# Apparent pressure exponent between linear and parabolic growth

An oxide film grows from bare silicon to the thickness $x$ in the time $t$, at constant temperature and constant oxidant pressure $p$. If the parabolic coefficient $B$ is proportional to $p$ and the linear coefficient $B/A$ is proportional to $p^n$, the growth time has the local pressure exponent

$$m\equiv-\left(\frac{\partial\ln t}{\partial\ln p}\right)_x=\frac{x+nA}{x+A}.$$

The minus sign makes $m$ positive when a higher pressure shortens the growth. The subscript $x$ says that growth times to the same thickness are compared. The length $A$ is taken at the pressure where the slope is evaluated. Throughout, $n>0$ and $A>0$.

## Comment 1. The premises behind "linear" and "parabolic"

The growth law follows from five premises.

1. The oxidant dissolves in the outer surface of the oxide to the concentration $C^*=Kp$, in equilibrium with the gas. For steam, $p$ is the partial pressure of H₂O.
2. The oxidant diffuses through the planar oxide with a constant diffusivity $D$. Storage of oxidant in the film is left out, so the flux $F$ is the same at every depth.
3. At the oxide–silicon interface the oxidant has the concentration $C_i$ and is consumed at the rate $kC_i$ per area. The coefficient $k$ is constant during a run. From run to run it may depend on pressure as $k\propto p^{\,n-1}$.
4. Each unit volume of new oxide takes up $N$ oxidant molecules. The quantities $K$, $D$ and $N$ do not depend on $p$.
5. Growth starts with $x=0$ at $t=0$. Runs that are compared differ in pressure and have the same temperature and the same silicon surface.

Because the flux is uniform, diffusion and reaction carry the same amount:

$$F=\frac{D(C^*-C_i)}{x}=kC_i .$$

Solving the second equality for $C_i$ gives

$$C_i=\frac{C^*}{1+kx/D},\qquad F=\frac{C^*}{1/k+x/D}.$$

The denominator is a sum of two resistances, one for the reaction and one for diffusion. Premise 4 turns the flux into a growth rate, $N\,dx/dt=F$. Multiplying numerator and denominator by $2D$ then gives

$$\frac{dx}{dt}=\frac{B}{2x+A},\qquad B=\frac{2DC^*}{N},\qquad A=\frac{2D}{k},\qquad \frac{B}{A}=\frac{kC^*}{N}.$$

With $C^*\propto p$ and $k\propto p^{\,n-1}$, these definitions yield $B\propto p$ and $B/A\propto p^{\,n-1}p=p^n$. A reaction coefficient without pressure dependence therefore means $n=1$.

## Comment 2. The exponent $n$ is not a reaction order in $C_i$

It is tempting to obtain $B/A\propto p^n$ from an interface reaction of order $n$, with consumption $k'C_i^{\,n}$ and constant $k'$. For $n\neq1$ this is a different model. Its flux balance reads

$$x=\frac{D(C^*-C_i)}{k'C_i^{\,n}} .$$

For $n>0$ the right-hand side falls as $C_i$ rises, so $C_i$ falls as the film thickens. The ratio of consumption to concentration, $k'C_i^{\,n-1}$, then changes during the run. This contradicts premise 3, which makes that ratio constant at a given pressure. The formula for $m$ belongs to premise 3. For $n=1$ the two models coincide.

## Comment 3. From the rate to the growth time

At constant pressure $A$ and $B$ are constants of the run. Separating the variables and integrating from bare silicon gives

$$t=\int_0^x\frac{2y+A}{B}\,dy=\frac{x^2+Ax}{B}.$$

The lower limit matters. An initial oxide of thickness $x_0$ would subtract $(x_0^2+Ax_0)/B$ from the time, and the compact form of $m$ would change. With $x_0=0$ the time splits into two terms, each containing one of the two coefficients:

$$t=\underbrace{\frac{x^2}{B}}_{t_{\mathrm{par}}}+\underbrace{\frac{x}{B/A}}_{t_{\mathrm{lin}}}.$$

At fixed $x$ the first term varies as $p^{-1}$ and the second as $p^{-n}$.

## Comment 4. The differentiation, written out

A logarithm needs a dimensionless argument. One may read $\ln t$ as $\ln(t/t_r)$ and $\ln p$ as $\ln(p/p_r)$ with fixed references $t_r$ and $p_r$. These add constants to the logarithms, and the constants vanish on differentiation.

For a power law $f\propto p^{-s}$ one has $p\,\partial f/\partial p=-sf$. Applied to the two terms of the growth time, this gives

$$-p\left(\frac{\partial t}{\partial p}\right)_x=t_{\mathrm{par}}+n\,t_{\mathrm{lin}}=\frac{x^2}{B}+\frac{nAx}{B}.$$

Since $\partial\ln t/\partial\ln p=(p/t)\,\partial t/\partial p$, division by $t$ gives

$$m=\frac{x^2/B+nAx/B}{x^2/B+Ax/B}=\frac{x+nA}{x+A}.$$

The last step cancels the common factor $x/B$, which is allowed for $x>0$.

## Comment 5. The hidden pressure dependence of $A$

The same result can be reached from $t=(x^2+Ax)/B$, provided that $A$ is differentiated too. As the quotient of $B$ and $B/A$, it obeys

$$A\propto\frac{p}{p^n}=p^{\,1-n},\qquad p\frac{dA}{dp}=(1-n)A.$$

The logarithmic derivative of $t$ is then

$$\left(\frac{\partial\ln t}{\partial\ln p}\right)_x=\frac{(1-n)Ax}{x^2+Ax}-1=\frac{(1-n)A}{x+A}-1 .$$

Reversing the sign gives a useful second form:

$$m=1-(1-n)\frac{A}{x+A}=\frac{x+nA}{x+A}.$$

If $A$ is mistakenly held fixed, the first term is lost and $m=1$ results for every $n$. The mistake does no harm when $n=1$, because $A$ is then independent of pressure.

## Comment 6. What is being averaged

Let $w=t_{\mathrm{par}}/t=x/(x+A)$ be the share of the parabolic term in the growth time. The remaining share is $1-w=A/(x+A)$, and

$$m=w\cdot1+(1-w)\cdot n .$$

The apparent exponent is thus a weighted mean of the exponents $1$ and $n$, with the two terms of the time as weights. These terms are not successive stages of the run. Both resistances act at every thickness $y>0$ that the film passes through.

The growth rate at the thickness $y$ has its own exponent. From $1/v=2y/B+A/B$, with $v=dy/dt$, the procedure of Comment 4 gives

$$m_v(y)=\left(\frac{\partial\ln v}{\partial\ln p}\right)_y=\frac{2y+nA}{2y+A}.$$

This has $2y$ where $m$ has $x$. The two are connected by an average over the run. Since $dt=dy/v$,

$$\frac1t\int_0^t m_v\,dt'=\frac1t\int_0^x\frac{2y+nA}{B}\,dy=\frac{x^2+nAx}{x^2+Ax}=m .$$

The exponent of the total time remembers the thin film at the start of the run, whereas the rate exponent refers to the present thickness. At $y=x$ their difference is

$$m_v(x)-m=(1-n)A\left(\frac1{x+A}-\frac1{2x+A}\right)=\frac{(1-n)Ax}{(x+A)(2x+A)} .$$

For $n<1$ the rate exponent is therefore ahead of the time exponent on the way to $1$.

## Comment 7. What "thin" and "thick" mean

At fixed pressure the limits are

$$\lim_{x\to0}m=n,\qquad \lim_{x\to\infty}m=1 .$$

Between them the exponent moves in one direction, because

$$\left(\frac{\partial m}{\partial x}\right)_p=\frac{(1-n)A}{(x+A)^2}$$

has the sign of $1-n$ at every thickness. The exponent rises for $n<1$, falls for $n>1$ and stays constant for $n=1$.

The scale that separates thin from thick is $A$. At $x=A$ both terms of the time are equal, and $m=(1+n)/2$. The remaining distance to the parabolic value is

$$1-m=(1-n)\frac{A}{x+A}.$$

To reduce this distance to one tenth of its initial value $1-n$, the film must reach a thickness of 9 times $A$.

The passage of $m$ from $n$ in thin oxide to $1$ in thick oxide is plotted against $x/A$ at fixed pressure, with $n$ held at 1/2, 1 and 3/2. The curves for 1/2 and 3/2 approach the parabolic value from opposite sides and are halfway there at $x=A$, while the curve for $n=1$ is flat.

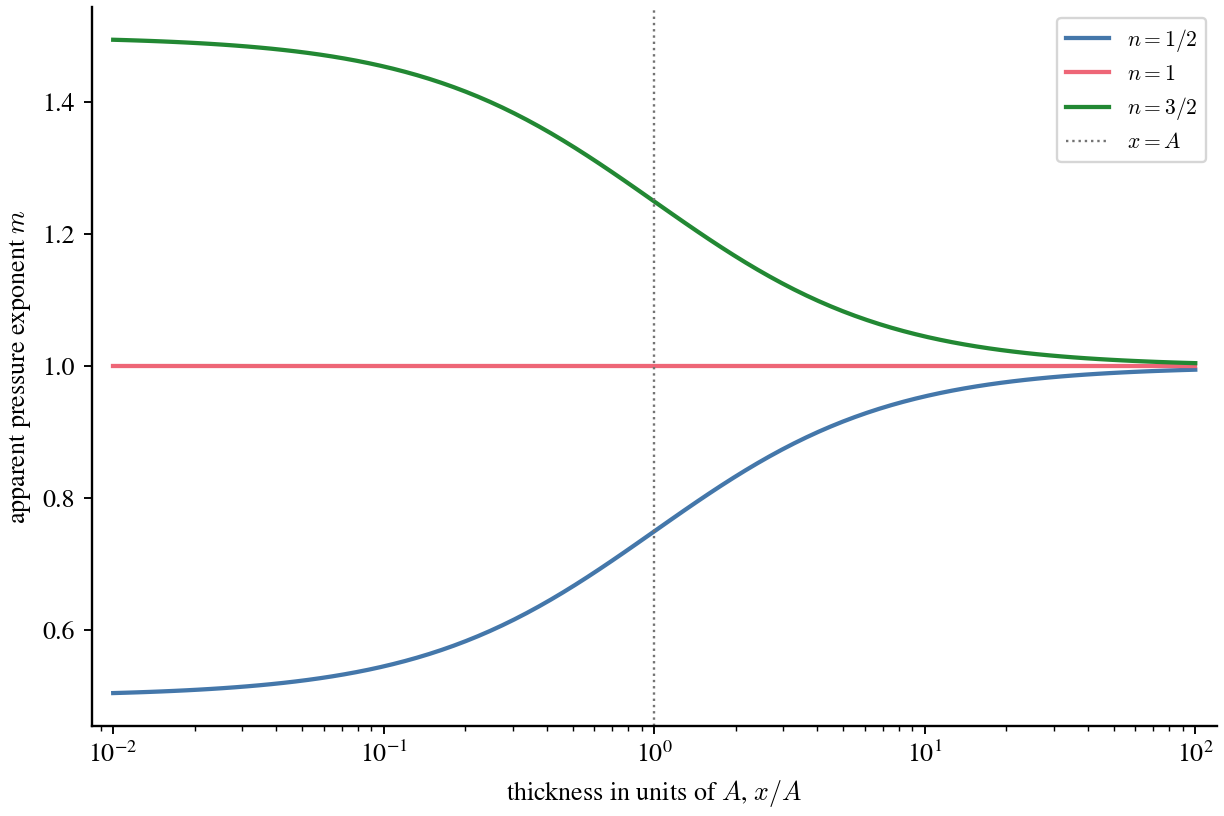

For $n\neq1$ the formula can be inverted. Multiplying out gives $m(x+A)=x+nA$, and collecting the terms in $x$ gives

$$\frac{x}{A}=\frac{m-n}{1-m}.$$

A known $n$ and a measured $m$ between $n$ and $1$ thus determine the thickness in units of $A$. For $n=1$ the right-hand side becomes $0/0$, and the exponent carries no information about $x/A$.

## Comment 8. Two pressures give a mean slope

A local exponent is a derivative, whereas two runs give a finite difference. Let $p_2=rp_1$ with $r>1$, and let $A_1$ be the value of $A$ at $p_1$. The exponent obtained from the two growth times to the same thickness is

$$\bar m=\frac{\ln\left[t(x,p_1)/t(x,p_2)\right]}{\ln r}=\frac1{\ln r}\int_{\ln p_1}^{\ln p_2}m\,d\ln p .$$

The second equality is the integral of the definition of $m$. For a closed form, insert $B\propto p$ and $A\propto p^{\,1-n}$:

$$\frac{t(x,p_1)}{t(x,p_2)}=r\,\frac{x+A_1}{x+A_1r^{\,1-n}},$$

$$\bar m=1-\frac1{\ln r}\ln\frac{x+A_1r^{\,1-n}}{x+A_1}.$$

How far $\bar m$ can lie from the local values follows from the change of $m$ with pressure. Using $p\,dA/dp=(1-n)A$ in the second form of Comment 5, one finds

$$\left(\frac{\partial m}{\partial\ln p}\right)_x=-(1-n)^2\frac{xA}{(x+A)^2}\le0 .$$

At fixed thickness $m$ does not increase with pressure, whether $n$ lies below or above $1$. The mean slope therefore obeys $m(p_2)\le\bar m\le m(p_1)$. Moreover, $(x+A)^2-4xA=(x-A)^2\ge0$, so the fraction $xA/(x+A)^2$ is at most $1/4$. Integration over $\ln p$ then bounds the spread:

$$m(p_1)-m(p_2)\le\frac{(1-n)^2}{4}\ln r .$$

## Comment 9. Fixed thickness is not fixed time

If the runs last equally long and their thicknesses are compared, the exponent is a different one:

$$q\equiv\left(\frac{\partial\ln x}{\partial\ln p}\right)_t .$$

Along a path of constant time,

$$0=d\ln t=-m\,d\ln p+\left(\frac{\partial\ln t}{\partial\ln x}\right)_p d\ln x .$$

The remaining derivative follows from $t=(x^2+Ax)/B$ at constant $A$ and $B$:

$$\left(\frac{\partial\ln t}{\partial\ln x}\right)_p=\frac{x(2x+A)}{x^2+Ax}=\frac{2x+A}{x+A}.$$

Division gives

$$q=m\,\frac{x+A}{2x+A}=\frac{x+nA}{2x+A}.$$

This exponent moves from $n$ for thin oxide to $1/2$ for thick oxide. The value $1/2$ expresses $x\propto\sqrt{Bt}$ with $B\propto p$. The parabolic limit is therefore $1$ for the time and $1/2$ for the thickness, and the two must not be exchanged.

Each comparison has one value of $n$ for which it cannot distinguish the regimes. At fixed thickness this is $n=1$, where $m=1$ for all $x$. At fixed time it is $n=1/2$, where $q=1/2$ for all $x$.

## Comment 10. The case $n=1$, with numbers for high-pressure steam

For $n=1$ both coefficients are proportional to $p$, and $A$ is the same at all pressures. The growth law then contains pressure and time through their product:

$$x^2+Ax=\frac{B}{p}\,(pt),\qquad \frac{B}{p}=\text{constant}.$$

Hence $t(x,p_2)=t(x,p_1)\,p_1/p_2$ for any pressure ratio, and $m=\bar m=1$.

Consider a model oxidation of bare silicon in pure steam at 900 °C and 10 atm, with a target thickness of 500 nm. The coefficients at the reference pressure of 1 atm and the same temperature are assumed to be $B=$ 40 nm²/s and $B/A=$ 0.05 nm/s. They give $A=$ 800 nm.

At 10 atm the coefficients become $B=$ 400 nm²/s and $B/A=$ 0.500 nm/s, while $A$ is unchanged. The two terms of the growth time are

| Pressure (atm) | $x^2/B$ (s) | $x/(B/A)$ (s) | $t$ (s) |
|---|---|---|---|
| 1 | 6250 | 1.000 × 10⁴ | 1.625 × 10⁴ |
| 10 | 625.0 | 1000 | 1625 |

Both terms shrink by the pressure ratio, and so does their sum. The local formula gives $m=$ 1.00, and the two total times give $\bar m=$ 1.00. The linear term supplies the fraction 0.615 of the growth time at either pressure, so the film is far from neither regime by the measure $x/A=$ 0.625; the exponent nevertheless equals its parabolic limit.

A comparison at equal time looks different. In the 1625 s that produce 500 nm at 10 atm, the model at 1 atm grows

$$x_1=\frac A2\left(\sqrt{1+\frac{4Bt}{A^2}}-1\right),$$

with $B$ taken at 1 atm, which is 74.3 nm. The two thicknesses give the mean exponent $\ln(x_2/x_1)/\ln(p_2/p_1)=$ 0.828. It lies between the local values $q=$ 0.922 at the lower pressure and $q=$ 0.722 at the higher pressure. The tenfold pressure thus shortens the growth to a fixed thickness by the factor 10.0, but thickens the film grown in a fixed time by the factor 6.73.